Charge and centroid from vanishing fields at both electrodes

Premises and conventions

A planar insulator of thickness d lies between a gate at x = 0 and a semiconductor at x = d. Its absolute permittivity ε_ox is the relative permittivity times ε₀ and is the same at every x. A charge density ρ(x), per volume, lies inside the insulator and stays in place while the gate voltage is changed. No charge sits on the two interface planes themselves, apart from the mobile charge of the electrodes. The field E is positive when it points from gate to semiconductor.

The insulator voltage is the potential at the gate face minus the potential at the semiconductor face:

V_ox = ∫₀ᵈ E(x) dx.

The insulator charge per area is Q = ∫₀ᵈ ρ dx. Its first moment, counted from the gate, is M = ∫₀ᵈ xρ dx. For nonzero Q the centroid is x_c = M/Q.

Two conditions are used. V_s is the value of V_ox that makes E(d) = 0, at the semiconductor. V_g is the value of V_ox that makes E(0) = 0, at the gate. Without insulator charge both values are zero, so V_s and V_g are shifts caused by the charge. Problem 4 connects them with the voltage applied to the gate.

Problem 1. One sheet of charge

A thin sheet carries the charge σ per area at x = a, with 0 < a < d. Find V_s, V_g and their difference.

Solution

Gauss's law makes the field step up by σ/ε_ox on crossing the sheet from the gate side to the semiconductor side. On either side of the sheet the field is constant.

Zero field at the semiconductor means E = 0 for x > a. The step then requires E = −σ/ε_ox for x < a. This field extends over the length a, so

V_s = −σa/ε_ox.

Zero field at the gate means E = 0 for x < a. The step then gives E = +σ/ε_ox for x > a. This field extends over the length d − a, so

V_g = σ(d − a)/ε_ox.

The difference is

V_g − V_s = σd/ε_ox.

The position a has dropped out. The difference of the two shifts measures the amount of charge, while each shift alone mixes amount and position.

Problem 2. Any distribution of charge

Extend the two shifts to a density ρ(x) and express them through Q and M.

Solution

Gauss's law reads ε_ox dE/dx = ρ. Take first E(d) = 0. Integration from x to d gives

E(x) = −(1/ε_ox) ∫ₓᵈ ρ(t) dt.

The insulator voltage is the integral of this field:

V_s = −(1/ε_ox) ∫₀ᵈ dx ∫ₓᵈ ρ(t) dt.

Change the order of integration. A charge at t contributes for every x between 0 and t, which is a length t. Hence

V_s = −(1/ε_ox) ∫₀ᵈ tρ(t) dt = −M/ε_ox.

Now take E(0) = 0. Integration from 0 to x gives

E(x) = (1/ε_ox) ∫₀ˣ ρ(t) dt.

A charge at t now contributes for every x between t and d, which is a length d − t. Hence

V_g = (1/ε_ox) ∫₀ᵈ (d − t)ρ(t) dt = (Qd − M)/ε_ox.

For nonzero Q, M = Qx_c turns these into

V_s = −Qx_c/ε_ox,
V_g = Q(d − x_c)/ε_ox.

The distribution acts on both shifts like a single sheet of charge Q at x_c.

Problem 3. Solving for charge and centroid

Find Q and x_c from V_s and V_g. Check the formulas on the density ρ(x) = ρ₁x/d, where ρ₁ is a constant. Then state what the two shifts give when Q = 0.

Solution

Subtract the two results of Problem 2. The moment M cancels, leaving V_g − V_s = Qd/ε_ox. Therefore

Q = (ε_ox/d)(V_g − V_s).

The equation for V_s gives x_c = −ε_ox V_s/Q. Inserting Q yields

x_c = −d V_s/(V_g − V_s), for nonzero Q.

The permittivity cancels from the centroid. An error in ε_ox therefore changes Q in proportion and leaves x_c unchanged.

For the linear density, direct integration gives Q = ρ₁d/2 and M = ρ₁d²/3, so x_c = 2d/3. The shifts are

V_s = −ρ₁d²/(3ε_ox),
V_g = ρ₁d²/(6ε_ox).

Their difference is V_g − V_s = ρ₁d²/(2ε_ox). The formula for Q returns ρ₁d/2, and the formula for x_c returns d(1/3)/(1/2) = 2d/3. Both agree with the direct integrals.

If Q = 0, the two shifts are equal: V_s = V_g = −M/ε_ox. They then measure the dipole moment per area M, and no centroid is defined.

If all the charge has one sign, x_c lies between 0 and d. The shifts then have opposite signs: V_s is negative and V_g positive for positive charge.

Problem 4. From applied gate voltage to insulator voltage

The semiconductor is uniformly doped and in equilibrium. Its surface potential ψ is measured from its neutral bulk. The gate voltage, also measured from the bulk contact, is

V_G = Φ + ψ + V_ox,

where Φ is the constant contact potential difference. Let U_s and U_g be the measured values of V_G − Φ at zero insulator field next to the semiconductor and next to the gate. Obtain V_s and V_g from them. Find the error made in Q and x_c when U_g is used in place of V_g.

Solution

Without insulator charge, zero field throughout the insulator means V_ox = 0 and ψ = 0, so V_G = Φ. The values U_s and U_g are thus the shifts of the applied gate voltage from the charge-free case.

At the semiconductor condition, E(d) = 0. With no charge on the interface plane, the field at the semiconductor surface is zero too. The bands are flat, ψ = 0, and

V_s = U_s.

At the gate condition, E(0) = 0, and Gauss's law gives ε_ox E(d) = Q. The semiconductor now holds the charge −Q per area, and its bands are bent. Call its surface potential in this state ψ_g. Then

V_g = U_g − ψ_g.

For positive Q the field at the surface points into the semiconductor. The potential falls from the surface to the bulk, so ψ_g is positive.

Suppose now that U_g is used without this correction. The charge found is

Q′ = (ε_ox/d)(V_g + ψ_g − V_s) = Q + ε_ox ψ_g/d.

The centroid found is

x_c′ = −d V_s/(V_g + ψ_g − V_s) = x_c Q/Q′.

For positive Q the uncorrected reading gives too much charge and places it too close to the gate.

Problem 5. Charge that has partly drifted

Positive charge Q starts in a layer near the gate with its centroid at x = a, where 0 < a < d/2. A fraction f then moves to a layer near the semiconductor with its centroid at x = d − a. The remainder keeps its centroid at a, and no charge is lost. Find f from x_c and find how the two shifts change. Do V_s and V_g prove that the charge sits in two layers?

Solution

The first moment after the drift is the sum of two parts:

M = (1 − f)Qa + fQ(d − a).

Division by Q gives x_c = a + f(d − 2a), so

f = (x_c − a)/(d − 2a).

Before the drift the centroid is a. With Q unchanged, the equations of Problem 2 give the same change for both shifts:

ΔV_s = ΔV_g = −Q(x_c − a)/ε_ox = −fQ(d − 2a)/ε_ox.

The difference V_g − V_s stays fixed. This is a test for charge conservation: if the difference changes between two pairs of readings, the total insulator charge has changed.

The two shifts do not prove the two-layer picture. They depend on ρ through Q and M alone. A uniform slab of the same total charge, centred at x_c and fitting inside the insulator, has the same Q and the same M. It therefore produces the same V_s and V_g. The fraction f is a result of the two-layer model, whereas Q and x_c need no such model.

Problem 6. Sodium charge in an SiO₂ layer of 80 nm

A model SiO₂ layer has thickness d = 80 nm and an assumed relative permittivity of 3.9. Sodium ions, each with charge +e, were placed near the gate and have partly drifted toward the semiconductor. They are then held in place while two made-up readings are taken:

U_s = −1.5 V, for zero field at the semiconductor,
U_g = +2.45 V, for zero field at the gate.

The surface potential in the second reading is assumed to be ψ_g = 0.2 V. The layer centroids lie at an assumed distance a = 5 nm from the nearer electrode. Find the sodium charge, its centroid and the drifted fraction. Determine also the shifts before the drift and the effect of leaving out ψ_g.

Solution

Step 1: remove the band bending.

V_s = U_s = −1.5 V
V_g = U_g − ψ_g = 2.25 V
V_g − V_s = 3.75 V

The signs are opposite, as positive charge requires.

Step 2: find the charge.

Q = (ε_ox/d)(V_g − V_s) = 1.62 × 10⁻⁷ C/cm²

Division by e gives the number of sodium ions per area:

N = Q/e = 1.01 × 10¹² cm⁻²

Step 3: find the centroid.

x_c = −d V_s/(V_g − V_s) = 32 nm from the gate

The distance from the semiconductor is d − x_c = 48 nm. The centroid is closer to the gate than to the semiconductor.

Step 4: find the drifted fraction in the two-layer model.

f = (x_c − a)/(d − 2a) = 0.386

If the layers are moved right up to the electrodes, a tends to 0 and the fraction tends to x_c/d = 0.400. The assumed a affects f, but it enters neither Q nor x_c.

Step 5: reconstruct the shifts before the drift. With the same Q and all of it centred at a,

V_s(before) = −Qa/ε_ox = −0.234 V
V_g(before) = Q(d − a)/ε_ox = 3.52 V

The drift changed both by −1.27 V. Their difference before the drift is 3.75 V, the same as in Step 1.

Both shifts fall along parallel straight lines as the drifted fraction grows, so the vertical distance between them stays the same. The lines show V_g and V_s in the two-layer model against f, with Q = 1.62 × 10⁻⁷ C/cm², d = 80 nm, a = 5 nm and a relative permittivity of 3.9 held fixed. The vertical line marks the fraction f = 0.386 found in Step 4.

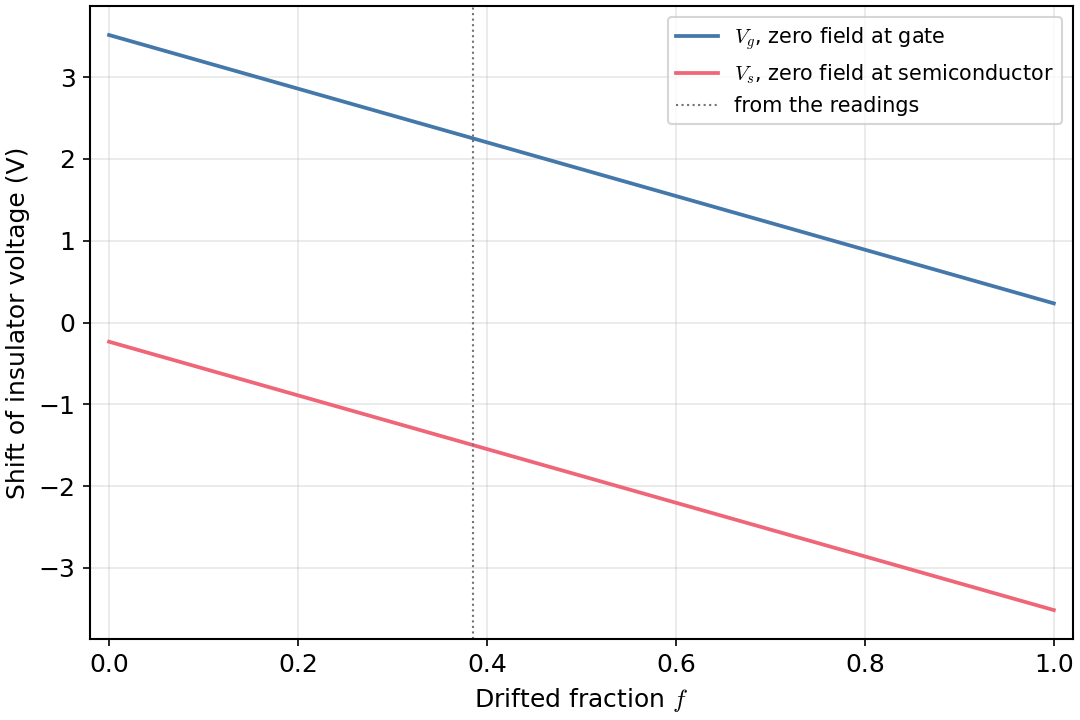

Step 6: leave out the correction for ψ_g. The uncorrected reading gives

Q′ = 1.70 × 10⁻⁷ C/cm²
x_c′ = 30.4 nm

The charge comes out too large by 5.33 percent, and the centroid lies 1.62 nm too close to the gate.

Step 7: check by going forward. Put (1 − f)Q at a and fQ at d − a, and add the sheet results of Problem 1:

V_s = −(Q/ε_ox)[(1 − f)a + f(d − a)] = −1.50 V
V_g = (Q/ε_ox)[(1 − f)(d − a) + fa] = 2.25 V

These are the two shifts from which the calculation started. For the model layer, the pair of readings thus fixes the sodium charge per area and its centroid, and the two-layer assumption turns the centroid into a drifted fraction.